# Series or parallel: the crossover for identical fans

## Result

Take $n\ge 2$ identical fans, each with the characteristic

$$\Delta P=P_0\left[1-\left(\frac{V}{V_0}\right)^2\right],\qquad 0\le V\le V_0, \tag{1}$$

and let them drive air through a system that requires the pressure difference

$$\Delta P=KV^2. \tag{2}$$

In each equation $V$ is the volume flow rate through the element described. The constant $P_0>0$ is the shut-off pressure of one fan, $V_0>0$ is its free-delivery flow, and $K>0$ is the resistance coefficient of the system. These combine into one dimensionless load number,

$$\kappa=\frac{KV_0^2}{P_0}. \tag{3}$$

**Parallel mounting gives more total flow than series mounting if and only if**

$$\kappa<1+\frac1n. \tag{4}$$

The two flows are equal at $\kappa=1+1/n$, and series mounting gives more flow above that value. For three fans the threshold is $4/3$. The condition $n\ge2$ belongs to the statement, because for one fan the two mountings are the same arrangement.

## Model and conventions

We call the $n$ fans together the *bank*, and the rest of the air path the *system*. Five premises define the model.

1. **Steady flow at constant density.** Conservation of mass then means conservation of volume flow at each junction.
2. **One pressure per chamber.** The air path is a network of chambers joined by fans and by the system. The $\Delta P$ of a fan is the pressure of its outlet chamber minus that of its inlet chamber, so losses on entering and leaving the fan are part of its characteristic. The $\Delta P$ of the system is the pressure drop in the direction of flow.
3. **Identical, independent fans.** Each fan runs at the same fixed speed and follows the same characteristic, whatever its neighbours do. Each works in the forward range, with a flow between $0$ and $V_0$.
4. **One loop without leaks.** The bank draws air from the room and delivers it to a chamber, from which all of it returns to the room through the system. The room pressure is the zero of pressure.
5. **One system for both mountings.** Changing the mounting leaves the system curve unchanged.

In *series* mounting the outlet chamber of each fan is the inlet chamber of the next. In *parallel* mounting all fans share one inlet chamber and one outlet chamber. The total flow through the system is written $V_s$ for series mounting, $V_p$ for parallel mounting and $V_1$ for a single fan.

## Route 1: solve the two networks

This route writes the balance equations for each fan and chamber, solves them for the two flows, and compares the solutions.

### Step 1. Split the fan into a source and a resistance

Let $q_i$ be the flow through fan $i$, and define $r=P_0/V_0^2$. Equation (1) becomes

$$\Delta P_i=P_0-rq_i^2. \tag{5}$$

A fan thus acts as a source of constant pressure $P_0$ followed by an internal quadratic resistance $r$. The load number is the ratio of the external resistance to the internal one, $\kappa=K/r$.

For a single fan, the rise (5) equals the drop (2), so $P_0=(r+K)V_1^2$. Dividing by $rV_1^2$ and using $P_0/r=V_0^2$ gives

$$\frac{V_0^2}{V_1^2}=1+\kappa. \tag{6}$$

The first term on the right comes from the fan's internal resistance and the second from the system.

### Step 2. Solve the series network

Let $p_i$ be the pressure behind fan $i$, with $p_0=0$ for the room. Each intermediate chamber has one inflow and one outflow, so conservation of volume gives $q_1=q_2=\dots=q_n=V_s$. The fan equations are then

$$p_i-p_{i-1}=P_0-rV_s^2,\qquad i=1,\dots,n.$$

When these $n$ equations are added, the intermediate pressures cancel and leave $p_n=nP_0-nrV_s^2$. The last chamber feeds the system, so $p_n=KV_s^2$ as well. Eliminating $p_n$ gives $nP_0=(nr+K)V_s^2$, and division by $nrV_s^2$ yields

$$\frac{V_0^2}{V_s^2}=1+\frac{\kappa}{n},\qquad V_s=V_0\sqrt{\frac{n}{n+\kappa}}. \tag{7}$$

Since $\kappa>0$, the flow through each fan lies between $0$ and $V_0$, as premise 3 requires.

### Step 3. Solve the parallel network

Let $p$ be the pressure of the common outlet chamber. Each fan works between the room and this chamber, so

$$p=P_0-rq_i^2,\qquad i=1,\dots,n.$$

All the $q_i^2$ therefore have the same value. No flow is negative, so the $q_i$ themselves are equal. Conservation of volume in the outlet chamber makes their sum $V_p$, and hence $q_i=V_p/n$.

The system equation is $p=KV_p^2$. Eliminating $p$ gives $P_0=(r/n^2+K)V_p^2$, and division by $rV_p^2$ yields

$$\frac{V_0^2}{V_p^2}=\frac{1}{n^2}+\kappa,\qquad V_p=\frac{nV_0}{\sqrt{1+n^2\kappa}}. \tag{8}$$

The flow through one fan is $V_0/\sqrt{1+n^2\kappa}$, which again lies in the forward range.

### Step 4. Compare the solutions

Equations (6), (7) and (8) show that the two mountings reduce different terms of the sum $1+\kappa$. Series mounting divides the system term by $n$, which lowers the sum by $\kappa(1-1/n)$. Parallel mounting divides the fan term by $n^2$, which lowers the sum by $1-1/n^2$. Both reductions are positive, so either bank delivers more than one fan.

Subtracting (8) from (7), and factoring $1-1/n^2=(1-1/n)(1+1/n)$, gives

$$\frac{V_0^2}{V_s^2}-\frac{V_0^2}{V_p^2}=\left(1-\frac1n\right)\left(1+\frac1n-\kappa\right). \tag{9}$$

Both flows are positive, so the left side has the sign of $V_p-V_s$. For $n\ge2$ the first factor on the right is positive. The difference $V_p-V_s$ therefore has the sign of $1+1/n-\kappa$. This proves (4), together with the equality at the threshold and the reversed order above it.

### Step 5. Find the size of the advantage

The quotient of the two solutions is

$$\left(\frac{V_p}{V_s}\right)^2=\frac{n(n+\kappa)}{1+n^2\kappa}. \tag{10}$$

Its derivative with respect to $\kappa$ is $n(1-n^3)/(1+n^2\kappa)^2$, which is negative for $n\ge2$. The ratio $V_p/V_s$ thus falls steadily as the load grows, from $n$ in the limit $\kappa\to0$ to $1/\sqrt n$ in the limit $\kappa\to\infty$. Parallel mounting can win by a factor approaching $n$, whereas series mounting can win by a factor approaching $\sqrt n$.

## Route 2: locate the crossing of the bank characteristics

This route finds the point where the characteristics of the two banks cross, which is a property of the fans alone. An ordering argument then decides the comparison without solving for either operating point, and it uses no result of Route 1.

### Step 1. Build the two characteristics

Write $f(V)$ for the pressure rise of one fan. The function is continuous and strictly decreasing, with $f(0)=P_0$ and $f(V_0)=0$.

In a series bank each fan carries the whole flow $V$, and the pressure rises add. In a parallel bank each fan has the same pressure rise. A strictly decreasing function takes each value once, so the parallel fans carry equal flows $V/n$. The pressure rises of the two banks are therefore

$$F_s(V)=nf(V),\qquad F_p(V)=f(V/n), \tag{11}$$

where $F_s$ is defined for $0\le V\le V_0$ and $F_p$ for $0\le V\le nV_0$. Both are continuous and strictly decreasing, and each vanishes at the upper end of its range.

### Step 2. Find where they cross

On the common range $0\le V\le V_0$, define the pressure gap

$$G(V)=F_s(V)-F_p(V).$$

At zero flow $G(0)=(n-1)P_0$, which is positive. At the other end $G(V_0)=-f(V_0/n)$, which is negative. By the intermediate value theorem the two characteristics cross in between.

For the parabola (1) the gap is

$$G(V)=P_0\left[(n-1)-\left(n-\frac{1}{n^2}\right)\frac{V^2}{V_0^2}\right].$$

With $n^3-1=(n-1)(n^2+n+1)$ this becomes

$$G(V)=(n-1)P_0\left[1-\frac{n^2+n+1}{n^2}\,\frac{V^2}{V_0^2}\right]. \tag{12}$$

The bracket is strictly decreasing, so the gap has a single zero, which we call $V_*$. The common pressure there is $P_*=f(V_*/n)$, and the crossing point is

$$V_*=\frac{nV_0}{\sqrt{n^2+n+1}},\qquad P_*=\frac{n(n+1)}{n^2+n+1}\,P_0. \tag{13}$$

At flows below $V_*$ the series bank supplies the higher pressure. At flows above $V_*$ the parallel bank does.

### Step 3. Establish a test for the operating flow

Let $S(V)$ be a system curve that is continuous and strictly increasing, with $S(0)=0$. For either mounting, $j=s$ or $j=p$, define the pressure surplus

$$H_j(V)=F_j(V)-S(V).$$

The surplus is a strictly decreasing function minus an increasing one, so it is strictly decreasing. It is positive at zero flow, where the bank supplies pressure and the system needs none. It is negative at the upper end of the bank's range, where the bank supplies none and the system needs some. Being continuous, it has one zero, and this zero is the operating flow $V_j$.

For any trial flow $V$ in the bank's range it follows that

$$\operatorname{sign}H_j(V)=\operatorname{sign}(V_j-V). \tag{14}$$

A positive surplus at a trial flow thus means that the bank operates at a larger flow, and a negative surplus means that it operates at a smaller one.

### Step 4. Order the two operating flows

We apply (14) twice. The first trial flow is $V_*$, applied to the series bank. Since $F_s(V_*)=P_*$, the surplus is $P_*-S(V_*)$, and so

$$\operatorname{sign}(V_s-V_*)=\operatorname{sign}\left[P_*-S(V_*)\right]. \tag{15}$$

The second trial flow is $V_s$, applied to the parallel bank. It is admissible because $V_s<V_0<nV_0$. At this flow the system requires $S(V_s)=F_s(V_s)$, so the surplus of the parallel bank is

$$H_p(V_s)=F_p(V_s)-F_s(V_s)=-G(V_s).$$

By Step 2, $-G(V_s)$ has the sign of $V_s-V_*$. Equation (14) then gives

$$\operatorname{sign}(V_p-V_s)=\operatorname{sign}(V_s-V_*). \tag{16}$$

Equations (15) and (16) leave three cases.

- If $S(V_*)<P_*$, the system curve passes below the crossing point, and $V_p>V_s>V_*$.
- If $S(V_*)=P_*$, the system curve passes through the crossing point, and $V_p=V_s=V_*$.
- If $S(V_*)>P_*$, the system curve passes above the crossing point, and $V_p<V_s<V_*$.

The cases exclude one another and cover all possibilities, so each implication also holds in reverse. In particular,

$$V_p>V_s\iff S(V_*)<P_*. \tag{17}$$

### Step 5. Insert the quadratic system curve

The curve $S(V)=KV^2$ with $K>0$ meets the conditions of Step 3. Criterion (17) becomes $K<P_*/V_*^2$. In this quotient the factor $n^2+n+1$ of (13) cancels:

$$K<\frac{P_*}{V_*^2}=\frac{n(n+1)}{n^2}\,\frac{P_0}{V_0^2}=\left(1+\frac1n\right)\frac{P_0}{V_0^2}.$$

Multiplying by $V_0^2/P_0$ gives (4).

The routes also agree on the flow at the threshold. Putting $\kappa=1+1/n$ into either (7) or (8) gives $V_0^2/V^2=(n^2+n+1)/n^2$, which is the crossing flow of (13).

## What each route assumes

### Premises common to both

Both routes rest on premises 1 to 4. Constant density and the absence of leaks give equal flows in series and additive flows in parallel. One pressure per chamber gives additive pressure rises in series and equal rises in parallel. Identical, independent fans allow one characteristic to stand for each fan in either mounting. The derivations are thus independent in method, while the physical model is the same.

Both also use $n\ge2$. Route 1 needs it to make the factor $1-1/n$ in (9) positive, and Route 2 needs it to make the gap positive at zero flow.

### What Route 1 needs

Route 1 uses the algebraic form of both curves from the start. The internal loss of the fan and the loss of the system are both proportional to the square of a flow. Each network therefore reduces to one linear equation for the squared total flow. In return the route supplies the flows themselves and their ratio (10).

Premise 5 is not needed to solve either network, so Route 1 can compare mountings with different resistances. Suppose that the ducting of the parallel bank adds a coefficient $K_d\ge0$ to the system, and put $\delta=K_dV_0^2/P_0$. Then $\kappa$ is replaced by $\kappa+\delta$ in (8), while (7) is unchanged. The right side of (9) is lowered by $\delta$, and parallel mounting gives more flow if and only if

$$\kappa<1+\frac1n-\frac{n}{n-1}\,\delta. \tag{18}$$

A loss that belongs to the parallel mounting thus lowers the threshold in proportion to its size.

### What Route 2 needs

Up to criterion (17), Route 2 needs three properties of the curves:

- The fan characteristic is continuous and falls strictly from $P_0$ to zero.
- The system curve is continuous, rises strictly from zero, and is the same for both mountings.
- The gap $G$ has a single zero, where it changes from positive to negative.

Premise 5 enters when the system pressure at $V_s$ is used in the surplus of the parallel bank. The parabola (1) serves to establish the single zero and to give its coordinates. The quadratic law (2) is first used in Step 5. The route orders the flows and places them relative to $V_*$, without giving their values away from the threshold.

A single zero is guaranteed for any differentiable, concave fan characteristic with $f'<0$ at positive flow. Concavity gives $f'(V)\le f'(V/n)$, so for $V>0$

$$G'(V)=nf'(V)-\frac1n f'(V/n)\le\left(n-\frac1n\right)f'(V/n)<0.$$

The gap then decreases strictly between its positive and negative end values, and (17) holds.

**A different system curve.** Keep the fan (1), and let $S(V)=BV+KV^2$ with $B\ge0$. Criterion (17) reads $BV_*+KV_*^2<P_*$. Dividing by $P_0V_*^2/V_0^2$ and inserting (13) gives

$$\kappa+\frac{\sqrt{n^2+n+1}}{n}\,\frac{BV_0}{P_0}<1+\frac1n. \tag{19}$$

A linear loss therefore lowers the value of $\kappa$ at which series mounting takes the lead.

**A different fan curve.** Keep the system (2), and let $f(V)=P_0[1-(V/V_0)^m]$ with $m>0$. The gap is $P_0[(n-1)-(n-n^{-m})(V/V_0)^m]$, which decreases strictly. Its zero gives

$$\left(\frac{V_*}{V_0}\right)^m=\frac{n^m(n-1)}{n^{m+1}-1},\qquad \frac{P_*}{P_0}=\frac{n(n^m-1)}{n^{m+1}-1}.$$

The threshold of the load number is $(P_*/P_0)/(V_*/V_0)^2$, that is,

$$\kappa_*(m)=\frac{n^m-1}{n\,(n^{m+1}-1)}\left(\frac{n^{m+1}-1}{n-1}\right)^{2/m}. \tag{20}$$

This equals $1+1/n$ for the parabola, $m=2$, and also for the straight line, $m=1$. For three fans with $m=3$ it equals 1.267, against 1.333 for the parabola. The threshold therefore depends on the shape of the fan curve as well as on its end points.

## Three 80 mm fans in an open desktop case

### The model system

Take three fans of size 80 mm, each described by (1) with an assumed shut-off pressure of 40 Pa and an assumed free delivery of 0.015 m³/s. The fan size enters the comparison through these two parameters. The air is modelled with an assumed density $\rho$ of 1.2 kg/m³ and an assumed specific heat $c_p$ of 1000 J/(kg K). All results in this section belong to this model.

We represent the case by one passage of area $A$, in which the mean speed is $V/A$. Its pressure drop is taken as $\zeta$ times the dynamic pressure $\rho(V/A)^2/2$, with an assumed constant loss factor $\zeta$ of 2. Comparison with (2) gives

$$K=\frac{\zeta\rho}{2A^2},\qquad \kappa=\frac{\zeta\rho V_0^2}{2P_0A^2}. \tag{21}$$

The open case is represented by an assumed area of 200 cm², with premise 4 still in force. For comparison we take a narrowed passage with an assumed area of 50 cm² and a restricted one with an assumed area of 15 cm².

The air stream receives an assumed total power $Q$ of 150 W, the same for both mountings. At constant $c_p$ the steady energy balance gives the rise of the mixed outlet temperature above the room temperature,

$$\Delta T=\frac{Q}{\rho c_pV}. \tag{22}$$

The mounting with more flow therefore has the cooler outlet air, and criterion (4) decides this comparison too.

### The open case by both routes

For the open case, (21) gives a resistance coefficient of 3000 Pa s²/m⁶ and a load number of 0.0169. This is below $4/3$, so parallel mounting gives more flow.

By Route 1, the parallel bank delivers 0.0419 m³/s and the series bank 0.0150 m³/s, a ratio of 2.80. A single fan delivers 0.0149 m³/s. Adding two fans in series raises that flow by 0.56 percent, while adding them in parallel multiplies it by 2.82. In the sum (6) the system term is here much smaller than the fan term, and the system term is the one that series mounting reduces.

By Route 2, the bank characteristics cross at a flow of 0.0125 m³/s and a pressure of 36.9 Pa. At that flow the open case requires 0.467 Pa. Its curve passes below the crossing point, so (17) again selects parallel mounting.

### Closing the passage

Setting $\kappa=1+1/n$ in (21) gives the crossover area

$$A_*=V_0\sqrt{\frac{n\,\zeta\rho}{2(n+1)P_0}}. \tag{23}$$

For the three model fans it is 22.5 cm², or 11.2 percent of the open-case area. The load number grows as the area shrinks, so parallel mounting wins above $A_*$ and series mounting wins below it. Equations (7), (8), (21) and (22) give the following values.

| Quantity | Open case | Narrowed | Crossover | Restricted |
|---|---|---|---|---|
| $A$ (cm²) | 200 | 50 | 22.5 | 15 |
| $\kappa$ | 0.0169 | 0.270 | 1.33 | 3 |
| $V_s$ (m³/s) | 0.0150 | 0.0144 | 0.0125 | 0.0106 |
| $V_p$ (m³/s) | 0.0419 | 0.0243 | 0.0125 | 0.00850 |
| $V_p/V_s$ | 2.80 | 1.69 | 1 | 0.802 |
| $\Delta T$, series (K) | 8.36 | 8.70 | 10.0 | 11.8 |
| $\Delta T$, parallel (K) | 2.98 | 5.14 | 10.0 | 14.7 |

The restricted passage would require 83.1 Pa at the crossing flow, which exceeds $P_*$. It falls in the third case of Route 2, where both flows are below $V_*$ and the series flow is the larger.

Equations (7) and (8) extend the comparison in the table to any load, and the figure plots both flows for three fans against $\kappa$, in units of the assumed free delivery $V_0$, together with the single-fan flow (6). The two bank curves cross at $\kappa=4/3$, with the open case on the side where parallel mounting wins and the restricted passage on the side where series mounting wins. At light load the series bank delivers hardly more than one fan, and at heavy load the same is true of the parallel bank.

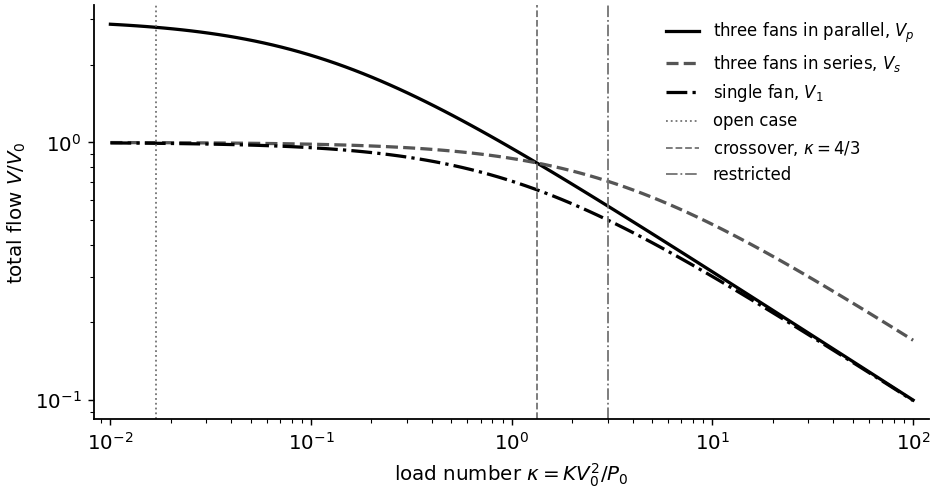

### Margin against duct losses

By (18), the parallel bank keeps its lead as long as $\delta<(1-1/n)(1+1/n-\kappa)$. For the open case this bound is 0.878. Since $\delta/\kappa=K_d/K$, the ducting of the parallel bank would have to add 52.0 times the resistance coefficient of the open case to bring its flow down to that of the three fans in series.